Dear colleague,

The strength we plan to guarantee for your borosilicate glass interposers rests on the assumption that a single power law gives the crack speed at every load between fracture and zero. Here I drop that assumption by letting the water left in your dry nitrogen drive a second mode of crack growth. The guarantee then falls. I derive the first-order loss for an added term of general shape, obtain from a soluble case a bound that needs no expansion, and evaluate both for a model glass.

## The guarantee with one power law

Take a crack of depth $a$ under a tensile stress $s$, with stress intensity $K=Ys\sqrt a$ and a constant geometry factor $Y$. The part breaks when $K$ reaches the toughness $K_c$. The inert strength $S$, the stress that would break the part without any slow growth, then obeys $S^2a=Q$ with $Q=(K_c/Y)^2$, and the relative load on the crack is $k=K/K_c=s/S$.

I take $s$ to be the whole stress at the flaw. Cracks neither interact nor heal, and their speed $v=da/dt$ depends on the present value of $k$ alone. Differentiating $S^2a=Q$ gives

$$\frac{dS}{dt}=-\frac{S^3}{2Q}\,v(k). \tag{1}$$

The assumption to be examined is $v=v_ck^N$, with a constant speed $v_c$ and an exponent $N>2$. It turns (1) into

$$\frac{d\,(S^{N-2})}{dt}=-\frac{s^N}{B},\qquad B=\frac{2Q}{(N-2)\,v_c}. \tag{2}$$

After loading and holding, the proof stress $s_p$ is removed at a constant rate $u$, so that $s=s_p-ut$. The final strength is read when the stress reaches zero. Define a stress scale and three scaled variables:

$$s_*=[B(N-2)u]^{1/3}=\left(\frac{2Qu}{v_c}\right)^{1/3},\qquad x=\frac{s}{s_*},\quad y=\frac{S}{s_*},\quad w=y^{N-2}.$$

Slow unloading means $s_p>s_*$, which I assume throughout. Since $d/dt=-u\,d/ds$, equation (1) becomes, for any speed law,

$$\frac{dy}{dx}=y^3\,\frac{v(x/y)}{v_c},\qquad \frac{dw}{dx}=(N-2)\,y^N\,\frac{v(x/y)}{v_c}. \tag{3}$$

Time runs toward smaller $x$, and a crack survives if it stays above the failure line $y=x$ all the way.

With the power law, $dw/dx=(N-2)x^N$, so $w(0)=w(x)-(N-2)x^{N+1}/(N+1)$. The survival condition $w(x)>x^{N-2}$ is therefore equivalent to $w(0)>F(x)$ at every $x$ passed, where

$$F(x)=x^{N-2}-\frac{N-2}{N+1}\,x^{N+1},\qquad F'(x)=(N-2)\,x^{N-3}(1-x^3). \tag{4}$$

The maximum of $F$ lies at $x=1$, a point that the unloading passes because $s_p>s_*$. Its value is $F(1)=3/(N+1)$. Every survivor thus ends with a strength above

$$S_0=s_*\left(\frac{3}{N+1}\right)^{1/(N-2)}. \tag{5}$$

The marginal crack, which separates survivors from failures, touches the failure line at $x=1$ and follows

$$y_0(x)=\left[\frac{3+(N-2)\,x^{N+1}}{N+1}\right]^{1/(N-2)}. \tag{6}$$

## Where the assumption enters

The power law was used twice. First, its value at $k=1$ fixed the touching point, the stress at which the strength of a crack on the verge of breaking falls just as fast as the load. Second, its shape cancelled $y$ from the equation for $w$, so that all cracks lost the same amount of $w$ between two given stresses.

The second use involves the whole speed law, because the relative load $x/y_0$ on the marginal crack runs from 1 at the touching point to 0 at the end. Growth at any $k$ lowers the final strength.

To drop the assumption, I assign the power law to growth without water and let the residual water add a term:

$$v(k)=v_c\left[k^N+\varepsilon\,g(k)\right],\qquad \varepsilon=\frac{v_w}{v_c}. \tag{7}$$

Here $v_w$ is the added speed at $K=K_c$. The shape $g$ is continuously differentiable, with $0\le g\le1$ and $g(1)=1$. I keep $B$, $s_*$ and $S_0$ defined by $v_c$ and $N$ as before, and all the other premises stand.

## The first correction

On the failure line $k=1$, so (3) and (7) give the slope $dy/dx=(1+\varepsilon)x^3$ there. Where this slope exceeds 1, the strength falls faster than the stress, and a crack that reaches the line breaks. Where it is below 1, the stress falls faster, and no crack can reach the line from above. The dividing point is

$$x_t=(1+\varepsilon)^{-1/3}.$$

Since $x_t<1$, the unloading passes it. The solution through $x=y=x_t$ is tangent to the line. At that point $dk/dx=0$, so $d^2y/dx^2=3/x_t>0$, and the solution lies above the line on both sides. It is the new marginal curve.

Every survivor passes $x_t$ with $y>x_t$, and solution curves do not cross. The end of the marginal curve at $x=0$ therefore gives the new guarantee, $S_g=s_*\,w(0)^{1/(N-2)}$. Along this curve

$$\frac{dw}{dx}=(N-2)\left[x^N+\varepsilon\,y^Ng(x/y)\right].$$

Integrating from 0 to $x_t$, with $w(x_t)=x_t^{N-2}$, gives

$$w(0)=F(x_t)-\varepsilon\,(N-2)\int_0^{x_t}y^N g(x/y)\,dx. \tag{8}$$

This settles the sign. We have $F(x_t)<F(1)$ and the integral is positive, so $S_g<S_0$ for every $\varepsilon>0$.

Now expand in $\varepsilon$ at fixed $N$. The touching point moves by $-\varepsilon/3$, but $F'(1)=0$, so $F(x_t)$ differs from $F(1)$ at second order. The integral already carries a factor $\varepsilon$, so in it we may replace $y$ by $y_0$ and $x_t$ by 1. The relative change of the strength is that of $w(0)$ divided by $N-2$. With $F(1)=3/(N+1)$ the result is

$$\frac{S_g}{S_0}=1-C\varepsilon+O(\varepsilon^2),\qquad C=\frac{N+1}{3}\int_0^1 y_0^N\,g(x/y_0)\,dx. \tag{9}$$

The coefficient is bounded whatever the shape. On the interval of integration $y_0\le1$, so $y_0^Ng\le y_0^{N-2}$. By (6) this last function is elementary to integrate, and

$$C\le\frac13\left(3+\frac{N-2}{N+2}\right)=\frac{4(N+1)}{3(N+2)}<\frac43. \tag{10}$$

For the shapes $g=k^M$ I write the coefficient as $C_M$. It decreases as $M$ grows, because $x/y_0\le1$, and the constant added speed $M=0$ gives the largest value. For $M=N$ the integrand is $x^N$ and $C_N=1/3$. That agrees with (5), since this case amounts to replacing $v_c$ by $(1+\varepsilon)v_c$, and $S_0\propto v_c^{-1/3}$. For $M=2$ the integrand is $x^2y_0^{N-2}$, and

$$C_2=\frac13\left(1+\frac{N-2}{N+4}\right)=\frac{2(N+1)}{3(N+4)}. \tag{11}$$

## A bound without expansion

The expansion was made on $w(0)$, whose first-order relative change is $(N-2)C\varepsilon$. For large $N$ this can exceed 1 while $C\varepsilon$ is still small, so the remainder in (9) needs a check. The shape $g=k^2$ supplies one, because it makes the equation for $w$ linear:

$$\frac{dw}{dx}=(N-2)\left(x^N+\varepsilon x^2w\right).$$

With $\lambda=(N-2)\varepsilon/3$, the integrating factor is $e^{-\lambda x^3}$. Survival now requires $w(0)>G(x)$ at every $x$ passed, where

$$G(x)=x^{N-2}e^{-\lambda x^3}-(N-2)\int_0^x\xi^Ne^{-\lambda\xi^3}\,d\xi .$$

Its derivative is

$$G'(x)=(N-2)\,x^{N-3}\left[1-(1+\varepsilon)x^3\right]e^{-\lambda x^3},$$

so the maximum lies at $x_t$, as found above. Since $G(0)=0$, that maximum is the integral of $G'$ from 0 to $x_t$. Substituting $x=x_t\eta$ and dividing by $F(1)$, I obtain

$$\frac{S_g}{S_0}=(1+\varepsilon)^{-1/3}\left\langle\exp\left[-\frac{(N-2)\,\varepsilon}{3(1+\varepsilon)}\,\eta^3\right]\right\rangle^{1/(N-2)}. \tag{12}$$

The brackets denote an average over $0\le\eta\le1$ with the normalised weight

$$P(\eta)=\frac{(N-2)(N+1)}{3}\,\eta^{N-3}(1-\eta^3).$$

The first factor in (12) is the lowering of the touching stress. The second is the change in the fraction of strength that the marginal crack keeps between the touching point and zero load. The weight gives $\langle\eta^3\rangle=(N-2)/(N+4)$, so expanding (12) to first order returns (11).

The exponential is convex, and Jensen's inequality gives $\langle e^{-X}\rangle\ge e^{-\langle X\rangle}$ for the exponent $X$ in (12). Using also $\ln(1+\varepsilon)\le\varepsilon$ and $\varepsilon/(1+\varepsilon)\le\varepsilon$, we find

$$\frac{S_g}{S_0}\ge e^{-C_2\varepsilon}\ge1-C_2\varepsilon\qquad\text{for all }\varepsilon\ge0. \tag{13}$$

For this shape the first-order formula is itself a guarantee, however large $(N-2)C_2\varepsilon$ may be.

The bound extends to any added speed that stays at or below $v_wk^2$ for all $k$. A survivor still passes $x_t$ with $y>x_t$. From there its strength falls no faster than that of an equally strong crack under the $k^2$ law. By the comparison theorem for first-order differential equations, it ends above the strength given by (12). This covers every power $M\ge2$.

## The size of the correction

I have no measured values for your glass or your gas, so the following numbers belong to a model. I assume that a crack of depth 1 µm has an inert strength of 400 MPa, which fixes $Q$. I also assume $N$ = 50 and $v_c$ = 1 mm/s. For the residual water in dry nitrogen I assume $g=k^2$ and $v_w$ = 1 µm/s, so that $\varepsilon$ = 0.001. As test conditions I take a proof stress of 200 MPa, removed at 1000 MPa/s.

These inputs give $B$ = 6.67 MPa² s and $s_*$ = 68.4 MPa. The proof stress is larger than $s_*$, so the unloading is slow in the required sense. The uncorrected guarantee is $S_0$ = 64.48 MPa, which corresponds to a crack depth of 38.5 µm.

With $C_2$ = 0.630, the first correction lowers the guarantee by **0.0630 %, or 0.0406 MPa**. A different shape at the same $v_w$ changes the coefficient. Numerical integration of (9) gives 0.375 for an assumed steeper law with $M$ = 20, and 1.19 for a constant added speed. The latter is the worst shape at first order, and it costs 0.119 %.

The loss is small although the speed law has changed greatly. The added term $\varepsilon k^2$ exceeds $k^N$ for all $k$ below $\varepsilon^{1/(N-2)}$ = 0.866, and at $k=1/2$ it is larger by a factor of 2.8 × 10¹¹. The reason is visible in (9) and (10): the loss depends on the added speed measured against $v_c$, the speed at fracture, and the ratio of the two terms at low load does not appear.

The table adds three larger assumed values of $v_w$, which stand for a poorer purge. All rows use $g=k^2$, and the loss is $1-S_g/S_0$.

| $v_w$ (µm/s) | $\varepsilon$ | First-order loss (%) | Loss from (12) (%) | $S_g$ from (12) (MPa) |
|---|---|---|---|---|
| 1 | 0.001 | 0.0630 | 0.0629 | 64.44 |
| 10 | 0.01 | 0.630 | 0.623 | 64.08 |
| 100 | 0.1 | 6.30 | 5.69 | 60.81 |
| 300 | 0.3 | 18.9 | 14.4 | 55.22 |

In each row the first-order loss exceeds the loss from (12), as (13) requires. In the third row $(N-2)C_2\varepsilon$ is already 3.02, yet the first-order formula overstates the loss by a factor of no more than 1.11.

The loss from (12) starts along the straight first-order line and then bends below it, staying under the exponential bound of (13) as well. The figure plots these losses against $v_w$ for $g=k^2$, $N$ = 50 and $v_c$ = 1 mm/s, with the rows of the table as points. The lowest curve keeps only the first factor of (12), the lowering of the touching stress, which in the last row would cost 8.37 % against the full 14.4 %.

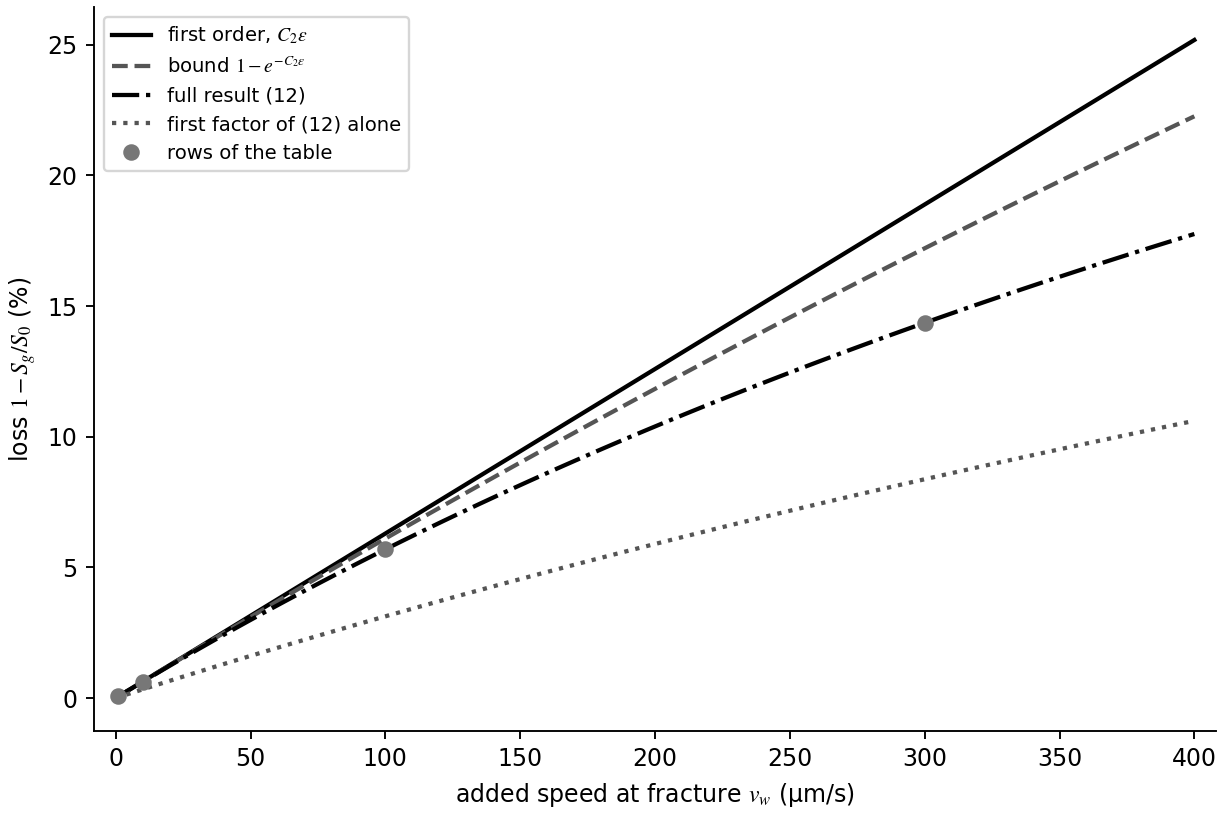

## Consequences for your test

The scaled equation (3) with the speed law (7) contains neither $u$ nor $s_p$ nor the holding time. As long as $s_p>s_*$, the ratio $S_g/S_0$ therefore depends on $N$, $\varepsilon$ and $g$ alone. A higher proof stress or a longer hold does not remove the loss. Moreover, $S_g$ remains proportional to $u^{1/3}$, so finding a cube-root dependence of the guarantee on the unloading rate would not show that a single power law holds.

The same scaling gives a remedy. Multiplying the unloading rate by $(S_0/S_g)^3$ restores the original guarantee, provided that the new $s_*$ stays below $s_p$. For the third row the factor is 1.19, and the new $s_*$ of 72.5 MPa meets that condition.

Finally, (13) gives a specification for the purge. If you allow a relative loss $\delta$, it is sufficient that the added crack speed stay at or below $(\delta\,v_c/C_2)\,k^2$ at every $k$. For the model glass and an allowed loss of 1 %, that is an added speed of at most 15.9 µm/s at $K=K_c$, which is 15.9 times the value I assumed for dry nitrogen.